# Clearing dose of a thin resist against beam energy

## Premises and the dose law

A uniform beam of electrons with kinetic energy $E_0$ strikes a resist film of thickness $t$ at normal incidence. The film lies on a membrane of thickness $d$. The dose $D$ is the incident charge per area, counted positive; $q$ is the elementary charge, $m$ the electron mass and $e$ Euler's number. The stopping power $S(E)$ is the mean energy lost in collisions per path length.

The resist reaches its development threshold when the absorbed energy density, averaged over its thickness, equals $\varepsilon$. The dose that achieves this is called the clearing dose. We take $\varepsilon$ to be independent of beam energy, thickness and dose rate.

The baseline rests on four premises:

1. The electron is fast but nonrelativistic: $J\ll E_0\ll mc^2$, where $J$ is the mean excitation energy of the resist.
2. It crosses the film on a straight line at constant $S$.
3. The energy it loses stays in the film.
4. No electron returns from the membrane.

Each of the $D/q$ electrons per area then deposits $S(E_0)\,t$. At threshold $\varepsilon t=(D/q)S(E_0)\,t$, so the thickness cancels and the baseline clearing dose is

$$D_0=\frac{q\varepsilon}{S(E_0)}. \tag{1}$$

Each correction below relaxes one premise and keeps the others.

## The model system

The beam energy is 30 keV, the film is 100 nm thick and the membrane 50 nm thick.

The resist is a model polymer with the polystyrene repeat unit C₈H₈, which has 56 electrons and a mass of 104 amu. We assume a density of 1 g/cm³, a mean excitation energy of 70 eV and a threshold of 10 eV/nm³. Its electron density $n$ is then 324 nm⁻³.

The membrane is a model solid of silicon atoms, with atomic number $Z$ = 14, a mass of 28 amu and an assumed density of 2.3 g/cm³. Its atom density $N$ is 49.5 nm⁻³. All numerical results belong to this model.

## Dimensional analysis

Define $k=q^2/(4\pi\epsilon_{\mathrm{vac}})$, an energy times a length, with $\epsilon_{\mathrm{vac}}$ the vacuum permittivity. Independent collisions make $S$ proportional to $n$. The first Born approximation makes it proportional to $k^2$ and requires $k/(\hbar v)\ll1$; with $v=\sqrt{2E_0/m}$ this ratio is 0.0213.

The product $nk^2$ has the dimension of energy squared per length. The remaining quantities $E_0$, $J$, $m$, $c$ and $\hbar$ form two independent dimensionless groups, so

$$D_0=\frac{q\varepsilon E_0}{nk^2}\,\Phi\!\left(\frac{E_0}{J},\frac{E_0}{mc^2}\right),$$

with a dimensionless function $\Phi$. Any departure from $D_0\propto E_0$ must come from $\Phi$.

The two thicknesses need reference lengths. For the film we use the slowing length $\Lambda(E)=E/S(E)$, written $\Lambda$ when taken at $E_0$. For the membrane we use the mean free path $d_b$ for deflection through more than a right angle. The four parameters are thus

$$\frac{E_0}{J},\qquad \tau=\frac{E_0}{mc^2},\qquad \chi=\frac{t}{\Lambda},\qquad p=\frac{d}{d_b}.$$

## The Bethe regime

Put $K=2\pi nk^2$ and split the energy transfers $W$ at a value $W_1$ with $J\ll W_1\ll E$. Bethe's result for the soft collisions, $W<W_1$, is a loss per length of $(K/2E)\ln(4EW_1/J^2)$.

For harder collisions the target electrons are treated as free and at rest. The spin-averaged Born cross-section for two identical nonrelativistic particles is

$$\frac{d\sigma}{dW}=\frac{\pi k^2}{E}\left[\frac1{W^2}+\frac1{(E-W)^2}-\frac1{W(E-W)}\right].$$

The faster outgoing electron counts as the primary, so $W\le E/2$. Integrate $nW\,d\sigma/dW$ from $W_1$ to an upper limit $\Delta$, add the soft part and let $W_1/E\to0$. The splitting energy cancels, leaving the loss from transfers up to $\Delta$:

$$S_\Delta=\frac{K}{2E}\left[\ln\frac{4E\Delta}{J^2}+G(u)\right],\qquad G(u)=\frac{u}{1-u}+2\ln(1-u), \tag{2}$$

where $u=\Delta/E$. The full stopping power has $u=1/2$, for which $G=1-2\ln2$ and the bracket equals $\ln(eE^2/2J^2)$. Hence

$$S(E)=\frac{K}{E}\ln\frac{bE}{J},\qquad b=\sqrt{e/2},$$

with $b$ = 1.166. Writing $x=bE_0/J$ and $L=\ln x$, equation (1) becomes

$$D_0=\frac{q\varepsilon E_0}{K\ln(bE_0/J)}=D_J\,\frac{x}{\ln x},\qquad D_J=\frac{q\varepsilon J}{bK}. \tag{3}$$

Resists that obey the premises therefore share one curve of $D_0/D_J$ against $x$.

For the model, $L$ = 6.21, the stopping power is 0.875 eV/nm and $D_J$ = 2.28 µC/cm². The baseline clearing dose is **183 µC/cm²**, or 11.4 electrons per nm².

## Beam energy against excitation energy

**Large $E_0/J$.** The local exponent of the dose law is

$$s=\frac{d\ln D_0}{d\ln E_0}=1-\frac1L,$$

which is 0.839 at the model's beam energy. It approaches 1 logarithmically: even at $E_0=mc^2$ equation (3) gives no more than 0.889. Multiplying the energy by $r$ multiplies the dose by

$$\frac{r}{1+(\ln r)/L}=r\left[1-\frac{\ln r}{L}+\dots\right],$$

where the expansion requires $|\ln r|\ll L$.

The dose is proportional to $\varepsilon/n$, whereas $\partial\ln D_0/\partial\ln J=1/L$. Doubling $J$ multiplies it by $L/(L-\ln2)$ = 1.13.

**Small $E_0/J$.** The exponent vanishes at $L=1$, that is at $E_0=\sqrt{2e}\,J$, or 163 eV. Expanding $e^L/L$ about this point gives a minimum,

$$D_0=eD_J\left[1+\tfrac12(L-1)^2+\dots\right].$$

Here $E_0$ is of the order of $J$, outside premise 1. The minimum is a property of the formula and marks the energy at which the logarithm varies as fast as the prefactor.

## Beam energy against rest energy

Now drop the condition $E_0\ll mc^2$, and treat the atoms of the resist as independent, without collective screening of the projectile's field. With $\beta^2=\tau(\tau+2)/(1+\tau)^2$, the relativistic Bethe formula for electrons is $S=KB/(mc^2\beta^2)$, where

$$B=2\ln\frac{E_0}{J}+\ln\left(1+\frac\tau2\right)+(1-\beta^2)\left[1+\frac{\tau^2}{8}-(2\tau+1)\ln2\right].$$

Equation (1) then gives

$$D_{\mathrm{rel}}=\frac{q\varepsilon\,mc^2\beta^2}{KB}. \tag{4}$$

**Small $\tau$.** To first order, $\beta^2=2\tau(1-3\tau/2)$. The second term of $B$ is $\tau/2$ and the third is $1-\ln2-2\tau$, so $B=2L-3\tau/2$. Therefore

$$\frac{D_{\mathrm{rel}}}{D_0}=1-\frac{3\tau}{2}\left(1-\frac1{2L}\right)+O(\tau^2).$$

At $\tau$ = 0.0587 the first-order ratio is 0.919. Equation (4) gives 0.924, a dose of 169 µC/cm².

**Crossover in the exponent.** Differentiating the logarithm, with $d\tau/d\ln E_0=\tau$ and $dL/d\ln E_0=1$, gives

$$s_{\mathrm{rel}}=1-\frac1L-\frac{3\tau}{2}\left(1-\frac1{2L}+\frac1{2L^2}\right)+O(\tau^2).$$

To leading order in $1/L$, relativity and the logarithm lower the exponent equally when $\tau L=2/3$, at 50.6 keV. At 30 keV the exponent of the unexpanded equation (4) is 0.761.

**Large $\tau$.** Now $\beta^2=1-O(\tau^{-2})$, and expanding $B$ in $1/\tau$ gives

$$B=\ln\frac{\tau^3(mc^2)^2}{2J^2}+\frac18+\frac{7/4-2\ln2}{\tau}+O(\tau^{-2}).$$

The dose tends to $q\varepsilon mc^2/(KB)$ and falls logarithmically with energy. Between the rising and falling regimes, equation (4) has a maximum of 879 µC/cm² at 1.24 MeV.

The baseline dose $D_0$ of equation (3) is compared with the relativistic dose $D_{\mathrm{rel}}$ of equation (4) as the beam energy varies, with $n$, $J$ and $\varepsilon$ fixed at the model's values. The two curves nearly coincide at low energy, and at 30 keV the relativistic dose lies 7.6 % below the baseline. At higher energies the baseline, continued beyond premise 1, keeps rising, while $D_{\mathrm{rel}}$ passes through its maximum at the vertical line and then falls slowly.

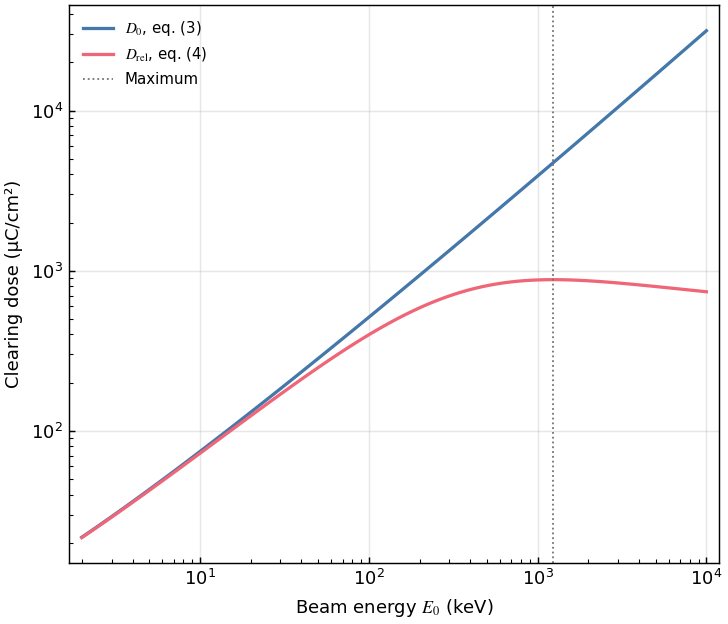

## Film thickness: slowing of the primary

**Small $\chi$.** Keep the straight path, but let the energy fall with depth $z$ according to $dE/dz=-S(E)$. To first order, $E=E_0(1-z/\Lambda)$. Since $d\ln S/d\ln E=-s$, the stopping power at depth $z$ is $S(E_0)(1+sz/\Lambda)$. Its average over the film is $S(E_0)(1+s\chi/2)$, so

$$\frac{D}{D_0}=1-\frac{s\chi}{2}+O(\chi^2). \tag{5}$$

The model has $\Lambda$ = 34.3 µm and $\chi$ = 0.00292, which lowers the dose by 0.122 %. Because $\Lambda=E_0^2/(KL)$, the parameter $\chi$ scales as $tL/E_0^2$.

**Large $\chi$.** A film that stops the electron and retains its energy absorbs $E_0$ per electron. The energy balance becomes

$$D=\frac{q\varepsilon t}{E_0}=\chi D_0.$$

This dose is proportional to the thickness and falls with beam energy.

**Crossover.** The two asymptotes meet at $\chi=1$. At fixed thickness they meet at the energy $E_t$ that is the larger root of

$$\Lambda(E_t)=\frac{E_t^2}{K\ln(bE_t/J)}=t. \tag{6}$$

For the model film, $E_t$ = 1.11 keV.

## Film thickness: escape of secondaries

Replace premise 3 by a sharp-cutoff model. A secondary electron with energy above $E_t$, whose slowing length exceeds $t$, carries all of that energy out of the film. Smaller transfers stay, and no secondary enters from the membrane.

The deposited energy per length is then equation (2) with $\Delta=E_t$ and $u=E_t/E_0$. This requires $J\ll E_t\le E_0/2$; the model has $E_t/J$ = 15.9 and $u$ = 0.0370. No new parameter enters, because equation (6) can be written $\chi=u^2L/(L+\ln u)$.

With the retained fraction $f=S_\Delta/S$, the dose is $D=D_0/f$. Subtracting equation (2) from the full stopping power gives

$$1-f=\frac{1}{2L}\left[\ln\frac1{8u}+1-G(u)\right]. \tag{7}$$

**Small $u$.** The series of $G$ is $-u+u^3/3+\dots$, so

$$1-f=\frac{1}{2L}\left[\ln\frac1{8u}+1+u+O(u^3)\right].$$

The model retains a fraction 0.819 of the lost energy, which raises the dose to 224 µC/cm².

Equation (6) gives $d\ln E_t/d\ln t=1/(2-1/L_t)$, with $L_t=\ln(bE_t/J)$. Up to terms of order $u^3$,

$$\frac{df}{d\ln t}=\frac{1-u}{2L\,(2-1/L_t)},$$

which is 0.0468 here. Escape thus restores a logarithmic dependence on the thickness that cancelled in equation (1), and a thinner film needs a higher dose.

**Large $u$.** At $u=1/2$ the derivative of $\ln u+G(u)$ is 2, so near this end $f\approx1-(1/2-u)/L$. Escape ceases when $E_t=E_0/2$, at the thickness

$$t_*=\Lambda(E_0/2)=\frac{\Lambda L}{4(L-\ln2)},$$

which is 9.65 µm.

## Membrane thickness: backscatter

Replace premise 4 by a single-deflection model. Electrons move on straight lines and lose no energy in the membrane, and each may be turned back once by a fixed, unscreened nucleus. For scattering angle $\theta$, the Rutherford cross-section is

$$\frac{d\sigma}{d\Omega}=\frac{Z^2k^2}{4E_0^2(1-\cos\theta)^2}.$$

Its integral over the backward hemisphere is $\pi Z^2k^2/(4E_0^2)$. For $p\ll1$ the probability of return is therefore

$$p=\frac{d}{d_b},\qquad d_b=\frac{4E_0^2}{\pi NZ^2k^2}.$$

The model has $d_b$ = 57.0 µm and $p$ = 8.77 × 10⁻⁴.

**Small $p$.** With $\mu=|\cos\theta|$, the returning electrons are distributed as $2p\,d\mu/(1+\mu)^2$. Each crosses a length $t/\mu$ of resist. We assign it the deposit $S(E_0)\,t/\mu$, capped at its energy $E_0$; the cap applies for $\mu<\chi$. For $\chi\le1$, the ratio of returned to forward deposit is

$$\eta=2p\left[\frac1\chi\int_0^\chi\frac{d\mu}{(1+\mu)^2}+\int_\chi^1\frac{d\mu}{\mu(1+\mu)^2}\right]=p\left[1+2\ln\frac{1+\chi}{2\chi}\right]. \tag{8}$$

The dose is $D=D_0/(1+\eta)$. For small $\chi$ the last bracket is $1-2\ln(2\chi)+2\chi+\dots$, so $\eta$ scales as $NZ^2d/E_0^2$ times a logarithm.

The oblique paths make $\eta$ larger than $p$ by a factor of 11.3, giving $\eta$ = 0.00991. Equation (8) is linear in $d$ and reaches one tenth at a membrane thickness of 505 nm.

**Large $p$.** An electron cannot deposit more than $E_0$ in the film, however often it crosses it. Energy conservation therefore bounds the dose for any membrane thickness by $D\ge q\varepsilon t/E_0=\chi D_0$.

## Sizes and crossovers together

The table gives the baseline and the change $D/D_0-1$ from each correction taken separately, at the model's two thicknesses.

| Quantity | 10 keV | 30 keV | 100 keV |
|---|---|---|---|
| $D_0$ in µC/cm², equation (3) | 74.1 | 183 | 511 |
| Exponent $s$ | 0.805 | 0.839 | 0.865 |
| Relativity, equation (4), % | −2.59 | −7.60 | −22.2 |
| Slowing, equation (5), % | −0.869 | −0.122 | −0.0136 |
| Escape, equation (7), % | 13.7 | 22.2 | 30.1 |
| Backscatter, equation (8), % | −5.47 | −0.981 | −0.124 |

At 30 keV escape is the largest correction, followed by relativity, backscatter and slowing. Escape raises the dose, and the other three lower it.

Across the three energies, slowing and backscatter shrink as the energy rises, while escape and relativity grow. Backscatter and relativity change the dose equally at 13.5 keV. Raising the beam energy from 30 to 100 keV, a factor of 3.33, multiplies the clearing dose by 2.79 according to equation (3) and by 2.35 according to equation (4).